# Silicon nitride in an alkaline rinse: critical ionic strength for loss of the deposition barrier

**The result.** A sphere of radius $R$ faces a flat film at a gap $h$ in a 1:1 electrolyte. With repulsion $4\pi\varepsilon R\psi_1\psi_2e^{-\kappa h}$ and attraction $-AR/(6h)$, the energy maximum falls to zero at $\kappa h=1$, when

$$\kappa_c=\frac{24\pi\varepsilon\,\psi_1\psi_2}{e\,A},\qquad I_c=\frac{\varepsilon k_BT}{2q^2N_A}\,\kappa_c^2 .$$

Here $e$ is Euler's number, $q$ the elementary charge, $\varepsilon=\varepsilon_r\varepsilon_0$ the permittivity of the liquid, $A>0$ the Hamaker constant and $I$ the ionic strength as an amount per volume. The potentials $\psi_1,\psi_2$ have the same sign and are those which the isolated surfaces have at the ionic strength $I_c$ itself. The comments below show where that last condition comes from and what its neglect costs.

**The model.** Particle and film are a model of silicon nitride surfaces with identical properties. The rinse has pH 11, temperature 298 K and ionic strength $I_0=$ 1 mol/m³ (the same number in mmol/L). Assumed parameters are $\varepsilon_r=$ 80, $A=$ 2 × 10⁻²⁰ J and a surface potential of −25 mV on both surfaces at $I_0$. The particle radius is 500 nm. All numerical results belong to this model.

## Comment 1, on "repulsion $4\pi\varepsilon R\psi_1\psi_2e^{-\kappa h}$"

*Which potentials are these?*

For small potentials the linearised Poisson–Boltzmann equation reads $\psi''=\kappa^2\psi$ with

$$\kappa^2=\frac{2q^2N_AI}{\varepsilon k_BT}.$$

An isolated plane therefore has the profile $\psi_1e^{-\kappa x}$. The superposition premise puts the sum of two isolated profiles between two planes:

$$\psi(x)=\psi_1e^{-\kappa x}+\psi_2e^{-\kappa(h-x)}.$$

The pressure is the osmotic excess minus the Maxwell tension:

$$\Pi=\frac{\varepsilon}{2}\left(\kappa^2\psi^2-\psi'^2\right)=2\varepsilon\kappa^2\psi_1\psi_2e^{-\kappa h}.$$

The squares cancel and the cross term stays, so $\Pi$ does not depend on $x$. Integration from $h$ to infinity gives the energy per area

$$W(h)=2\varepsilon\kappa\,\psi_1\psi_2e^{-\kappa h}.$$

Derjaguin's approximation, for $h\ll R$ and $\kappa R\gg1$, gives the force $2\pi RW$ between sphere and plane. A second integration yields $4\pi\varepsilon R\psi_1\psi_2e^{-\kappa h}$. The same step turns the unretarded attraction $-A/(12\pi h^2)$ between planes into $-AR/(6h)$.

The symbols $\psi_1$ and $\psi_2$ thus entered as potentials of isolated surfaces in the very electrolyte that sets $\kappa$. A change of $I$ changes $\kappa$, and it may change $\psi_1$ and $\psi_2$ too.

## Comment 2, on "the energy maximum falls to zero at $\kappa h=1$"

*Why 1, and is it a maximum?*

Put $x=\kappa h$ and divide the energy by $P=4\pi\varepsilon R\psi_1\psi_2$:

$$\frac{V}{P}=e^{-x}-\frac{\beta}{x},\qquad \beta=\frac{A\kappa}{24\pi\varepsilon\psi_1\psi_2}.$$

The energy is positive at some gap if and only if $\beta<xe^{-x}$ for some $x$. The derivative of $xe^{-x}$ is $(1-x)e^{-x}$, so its largest value is $1/e$, at $x=1$. Positive energies therefore disappear at $\beta=1/e$, which is the formula for $\kappa_c$.

At this point the first derivative of $V/P$ is $-e^{-1}+\beta=0$, and the second is $e^{-1}-2\beta=-1/e$. The point is a maximum, and its height is zero. The radius $R$ has cancelled.

## Comment 3, on a tempting use of the formula

*This attempt is wrong. Its answer must not be used.*

The question is how much neutral 1:1 salt the rinse tolerates at constant pH before the energy maximum reaches zero.

**Line W1.** At $I_0$ both potentials are −25 mV, so $\psi_1\psi_2=\psi_0^2$ with $\psi_0=$ 25 mV.

**Line W2.** This product is inserted in the critical condition:

$$\kappa_w=\frac{24\pi\varepsilon\psi_0^2}{eA}.$$

The Debye length $1/\kappa_w$ is 1.63 nm.

**Line W3.** The conversion to ionic strength gives $I_w=$ 35.5 mol/m³.

**Wrong conclusion.** The energy maximum stays positive until the ionic strength has risen from 1 to 35.5 mol/m³.

## Comment 4, on the symptom

*Count the charges that the wrong answer needs.*

By Gauss's law an isolated plane with the profile $\psi e^{-\kappa x}$ carries the charge per area

$$\sigma=-\varepsilon\psi'(0)=\varepsilon\kappa\psi .$$

At $I_0$ its magnitude is $\sigma_0=\varepsilon\kappa_0\psi_0=$ 0.00182 C/m². In the model this charge comes from acidic surface sites, each of which bears one negative charge after it has lost its proton. Take every site as dissociated at pH 11; Comment 8 tests this premise. The density of sites is then $\Gamma=\sigma_0/q=$ 0.0114 nm⁻².

The wrong answer keeps $\psi_0$ while $\kappa$ rises to $\kappa_w$. It needs a charge $\varepsilon\kappa_w\psi_0$, which amounts to

$$\frac{\varepsilon\kappa_w\psi_0}{q\Gamma}=\frac{\kappa_w}{\kappa_0}$$

elementary charges per site. The value is 5.96. A site can supply one. The surface assumed in W1 cannot exist at the ionic strength found in W3.

## Comment 5, on the faulty line

*The fault is in W2.*

Line W1 is a statement about $I_0$. Line W3 is a correct conversion. Line W2 combines a potential that belongs to $\kappa_0$ with a condition that holds at $\kappa_c$. It silently replaces the function $\psi(\kappa)$ by the constant $\psi(\kappa_0)$.

The critical condition is an equation for $\kappa_c$, with the unknown on both sides:

$$\kappa_c=\frac{24\pi\varepsilon}{eA}\,\psi_1(\kappa_c)\,\psi_2(\kappa_c).$$

It needs a second relation, which says how the surfaces respond to salt.

## Comment 6, on the mended derivation

*Hold what the surface holds.*

With all sites dissociated, the charge per area is fixed. Gauss's law then gives the potential at every ionic strength:

$$\psi_i(\kappa)=\frac{\sigma_i}{\varepsilon\kappa}.$$

Insertion in the critical condition yields

$$\kappa_c=\frac{24\pi\sigma_1\sigma_2}{e\,\varepsilon A\,\kappa_c^2}
\quad\Longrightarrow\quad
\kappa_c^3=\frac{24\pi\sigma_1\sigma_2}{e\,\varepsilon A}.$$

The critical ionic strength becomes

$$I_c=\frac{\varepsilon k_BT}{2q^2N_A}\left(\frac{24\pi\sigma_1\sigma_2}{e\,\varepsilon A}\right)^{2/3}.$$

For the model rinse, $\sigma_1=\sigma_2=-\sigma_0$. The result is $1/\kappa_c=$ 5.35 nm and

$$I_c=$$ 3.29 mol/m³.

The potential at this ionic strength is −13.8 mV. Put back into the original formula for $\kappa_c$, it returns the same $\kappa_c$, so the two relations are satisfied together.

Inserting Gauss's law in the critical condition amounts to finding where two curves cross: the potential that the fixed charge supplies and the potential at which the energy maximum is zero, both plotted as magnitudes against ionic strength for two identical surfaces with $A=$ 2 × 10⁻²⁰ J, $\varepsilon_r=$ 80 and $T=$ 298 K. The supplied potential falls with added salt while the needed one rises, and they meet at $I_c=$ 3.29 mol/m³. The horizontal line of the wrong attempt, held at 25 mV, meets the rising curve only at $I_w=$ 35.5 mol/m³.

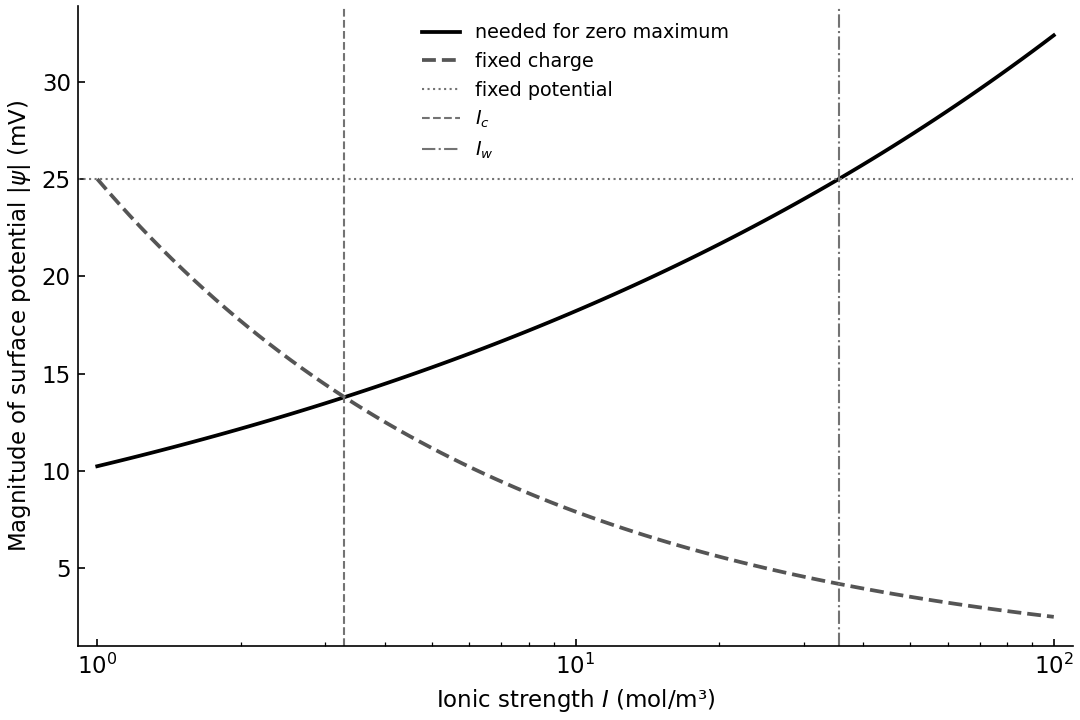

**Direction of the crossing.** With fixed charge, the parameter of Comment 2 is

$$\beta=\frac1e\left(\frac{\kappa}{\kappa_c}\right)^3 .$$

It grows with $\kappa$. Positive energies exist below $I_c$ and are absent above it.

**Two scaling laws.** In terms of the potentials at the critical point, $I_c\propto(\psi_1\psi_2/A)^2$ at fixed $\varepsilon$ and $T$. In terms of fixed charges, $I_c\propto(\sigma_1\sigma_2/A)^{2/3}$. Both describe the same point, but they answer different questions. If $A$ doubles at fixed charge, $I_c$ falls by a factor of 1.59; at fixed potential it would fall by a factor of 4.

**Premise on the sphere.** Outside a sphere the linear profile is $\psi(R/r)e^{-\kappa(r-R)}$, which gives $\sigma=\varepsilon\psi(\kappa+1/R)$. The flat relation drops the term $1/R$. Relative to $\kappa$ this term is 1.9 percent at $I_0$, and it shrinks as $\kappa$ rises.

## Comment 7, on the size of the error

*The error can be written without the material parameters.*

Since $\sigma_0=\varepsilon\kappa_0\psi_0$, the mended and the wrong result are linked by $\kappa_c^3=\kappa_w\kappa_0^2$. Therefore

$$\frac{I_w}{I_c}=\left(\frac{I_w}{I_0}\right)^{2/3},\qquad I_c=I_0^{2/3}I_w^{1/3}.$$

The wrong answer is right if it happens to equal $I_0$, the ionic strength at which the potential was taken. The further it lies from $I_0$, the larger the error factor.

| Quantity | Wrong: fixed potential | Mended: fixed charge |
|---|---|---|
| Critical ionic strength, mol/m³ | 35.5 | 3.29 |
| Debye length there, nm | 1.63 | 5.35 |
| Potential there, mV | −25 | −13.8 |
| Charges per site there | 5.96 | 1 |

The wrong value is too high by a factor of 10.8.

An intermediate salt level shows what this means for a particle. At 10 mol/m³ the fixed potential predicts a maximum of 151 $k_BT$. With the fixed charge there is no positive energy at any gap, because 10 mol/m³ lies above $I_c$. The wrong calculation promises protection where the mended one has none.

## Comment 8, on "alkaline"

*A change of pH also moves the potential.*

Let the sites have an assumed dissociation constant with pK = 8. The proton concentration at the surface is the bulk value times $e^{-q\psi/k_BT}$, so the dissociated fraction is

$$f(\psi)=\frac{1}{1+10^{\mathrm{pK}-\mathrm{pH}}e^{-q\psi/k_BT}} .$$

With $\alpha=f(0)$, the slope at $\psi=0$ is $\alpha(1-\alpha)q/(k_BT)$. For a negative potential, the magnitude of the charge is to first order

$$|\sigma|=S-C|\psi|,\qquad S=q\Gamma\alpha,\qquad C=\frac{q^2\Gamma\alpha(1-\alpha)}{k_BT}.$$

Gauss's law, $|\sigma|=\varepsilon\kappa|\psi|$, then gives

$$|\psi|=\frac{S}{\varepsilon\kappa+C}.$$

For two identical surfaces the critical condition becomes

$$\kappa\,(\varepsilon\kappa+C)^2=\frac{24\pi\varepsilon S^2}{eA}.$$

The left side rises with $\kappa$ from zero without bound, so there is one positive solution. Let $\kappa_c$ and $\psi_c$ be the values of Comment 6 for full dissociation, and write $z=\kappa/\kappa_c$. The condition takes the form

$$z\left[z+\alpha(1-\alpha)\frac{q|\psi_c|}{k_BT}\right]^2=\alpha^2 .$$

**At pH 11.** Here $\alpha=$ 0.9990. The solution changes $I_c$ by less than one percent from its value for full dissociation. This supports the premise of Comment 4.

**At pH 8.** Let the same surfaces be rinsed at this lower pH, with salt making up the ionic strength. Now $\alpha=$ 0.500. At $I_0$ the potential is −10.1 mV instead of −25 mV, and the critical ionic strength is 0.972 mol/m³. Someone who keeps −25 mV through both the change of pH and the addition of salt still obtains $I_w$, which is now too high by a factor of 36.5.

**More base instead of salt.** Base raises the pH as well as the ionic strength. The fraction $f$ cannot exceed 1, so $|\sigma|\le q\Gamma$ and $|\psi|\le q\Gamma/(\varepsilon\kappa)$ at every pH. Within the model, the fully dissociated value of $I_c$ is therefore an upper bound, and added base cannot rescue the wrong answer.

## Comment 9, on "loss of the barrier"

*A maximum of height zero is still a hill for a particle that sits in a well.*

The energy is measured from infinite separation. Stationary points obey $x^2e^{-x}=\beta$. The left side has its largest value, $4/e^2$, at $x=2$. For $0<\beta<4/e^2$ there are two stationary points: a maximum at $x<2$ and a minimum at $x>2$.

At the critical point $\beta=1/e$, the maximum is at $x=1$ and the minimum at $x_s=$ 3.51. The depth of this minimum is

$$P\left(\frac{1}{e\,x_s}-e^{-x_s}\right),$$

which is 15.4 $k_BT$ for the particle of radius 500 nm. A particle resting in the minimum must climb by this amount to reach the film, although the top is level with the energy far away.

The hill itself vanishes at $\beta=4/e^2$. With fixed charge $\beta\propto\kappa^3$, so this happens at

$$I_h=\left(\frac4e\right)^{2/3}I_c .$$

The value is 4.25 mol/m³. Above $I_h$ the force is attractive at every gap. The wrong answer $I_w$ lies above $I_h$: at the ionic strength which it names as the limit of protection, the mended model has neither a positive maximum nor a hill.

## Comment 10, on the premises used

The result rests on small potentials, superposed double layers, unretarded attraction, $h\ll R$ and $\kappa R\gg1$. In the model rinse $q\psi_0/(k_BT)=$ 0.974 at $I_0$, and with fixed charge this ratio falls as salt is added.

The formula for $\kappa_c$ does not choose between fixed potential and fixed charge. That choice is a statement about the surface, and it has to be made before a potential taken at one ionic strength or pH is used at another.